Take four sites in an open chain, with hopping elements of $-0.5$ eV between neighbours and two electrons of each spin. This is a model, treated in mean field. An electron pays a repulsion $U$ times the occupation of its site by the other spin. Let $D$ be the density matrix of one spin, chosen here to be lopsided: it is diagonal, with site occupations $n=(0.95, 0.70, 0.25, 0.10)$. With $h$ the hopping matrix, the energy is

$$E(D)=2\operatorname{Tr}(hD)+U\sum_i D_{ii}^2 .$$

An electron in this charge distribution feels the matrix $F=h+U\,\mathrm{diag}(n)$. Filling the two lowest orbitals of $F$ gives a new density matrix $P$. How far should one move from $D$ towards $P$?

**Two terms, two kinds of line.** Write $\Delta=P-D$ and go a fraction $\lambda$ of the way. Since the energy is quadratic in the density matrix,

$$E(D+\lambda\Delta)=E(D)+s\lambda+c\lambda^2,\qquad s=2\operatorname{Tr}(F\Delta),\qquad c=U\sum_i\Delta_{ii}^2 .$$

The slope $s$ is negative, because $P$ fills the lowest orbitals of $F$ and $D$ does not. It describes charge moving through a frozen potential, so each unit of $\lambda$ gains the same amount. The term in $c$ appears because the potential isn't frozen: the moved charge repels itself where it arrives. Its contribution to the derivative, $2c\lambda$, starts at zero and grows in proportion to the charge already moved.

Dividing by $|s|$, separately for each $U$, turns every gain into the same horizontal line at 1. Each cost becomes a ray from the origin with slope

$$r=\frac{2c}{|s|}.$$

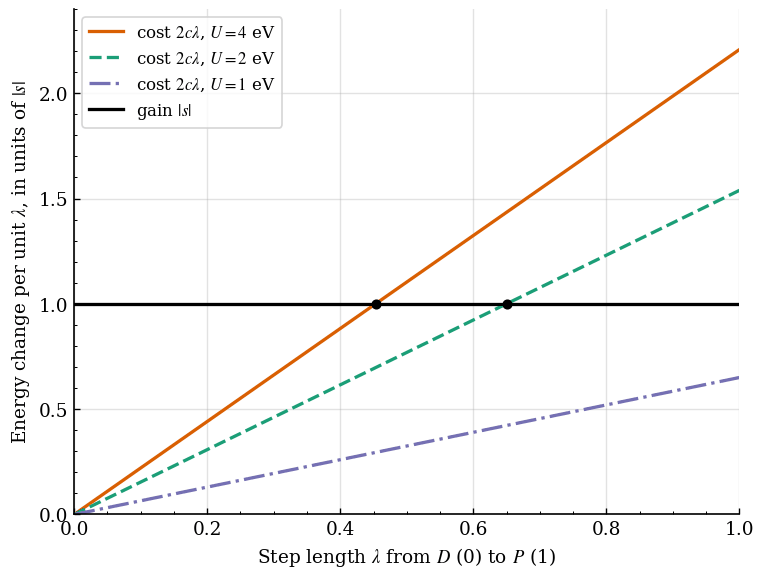

**One number per ray.** At the right edge $\lambda=1$, so the height of a ray there is $r$ itself. The energy stops falling where cost equals gain, at $\lambda_*=1/r$. The orange ray ends near 2.2, and $1/2.2\approx0.45$ is where its black dot sits. Try the same with the dashed ray: read its height at the right edge, take the reciprocal, and compare with the other dot. A ray that ends below 1 has no dot, and its best step is the whole way to $P$.

**Areas are energies.** The figure shows derivatives, so the energy change is an area. Between the black line and a ray, the triangle left of the dot is energy won, and the triangle right of it is energy given back. For the orange ray, in units of $|s|$, these are

$$\tfrac12(0.45)(1)\approx0.23,\qquad \tfrac12(0.55)(1.2)=0.33 .$$

The full step therefore ends about $0.1\,|s|$ higher than it began. With $|s|=9.2$ eV for this ray, that is roughly 1 eV uphill, although the step set off downhill. The two triangles are equal when $r=2$, which gives a test at the right edge:

- $r\le1$: take the full step.
- $1<r<2$: the full step lowers the energy, but a shorter one lowers it more.
- $r>2$: the full step raises the energy.

The three rays supply one example of each.

**Why the rays don't fan out evenly.** $U$ doubles from one ray to the next, but the heights at the right edge do not. From $U=1$ to 2 eV the height more than doubles; from 2 to 4 eV it grows by less than half. The reason lies in

$$r=\frac{2U\sum_i\Delta_{ii}^2}{|s|},$$

where $U$ also acts through $P$ and through $s$.

When $U$ is very small, hopping alone shapes $P$, which puts half an electron of each spin on every site. Then $\sum_i\Delta_{ii}^2=0.465$, and $|s|$ stays near the 2.24 eV that hopping provides. As $U$ grows, $P$ flees the crowded sites and more charge moves. Between the two lower rays this increase, together with the explicit factor $U$, outruns the growth of $|s|$. By $U=4$ eV the sum has reached 2.54, close to its ceiling, while $|s|$ itself is becoming proportional to $U$. The factors of $U$ then begin to cancel.

**A new case: very strong repulsion.** Where would the ray lie for $U$ so large that hopping can be neglected? $P$ then simply fills the two emptiest sites, 3 and 4, so

$$\Delta_{ii}=(-0.95,\,-0.70,\,0.75,\,0.90),\qquad \sum_i\Delta_{ii}^2=2.765 .$$

The slope needs only the site energies $Un_i$:

$$|s|=2U\Big|\sum_i n_i\Delta_{ii}\Big|=2U(1.465-0.350)=2.23\,U .$$

Hence $r=5.53/2.23=2.48$, and $U$ has dropped out. The ray meets the black line at $\lambda_*=1/2.48=0.40$, only slightly left of the orange dot. Lay a ruler from the origin through that crossing to see the whole ray: it leaves through the top of the frame, just before the right edge. However strong the repulsion becomes, the best step from this $D$ tends to that value and not to zero.

The occupations at that point show why. Moving 0.40 of the way gives about $(0.57, 0.42, 0.55, 0.46)$, almost an even spread. $P$ is lopsided in the opposite sense to $D$, and both imbalances scale out of $U$, so the balance point between them is set by the starting occupations alone.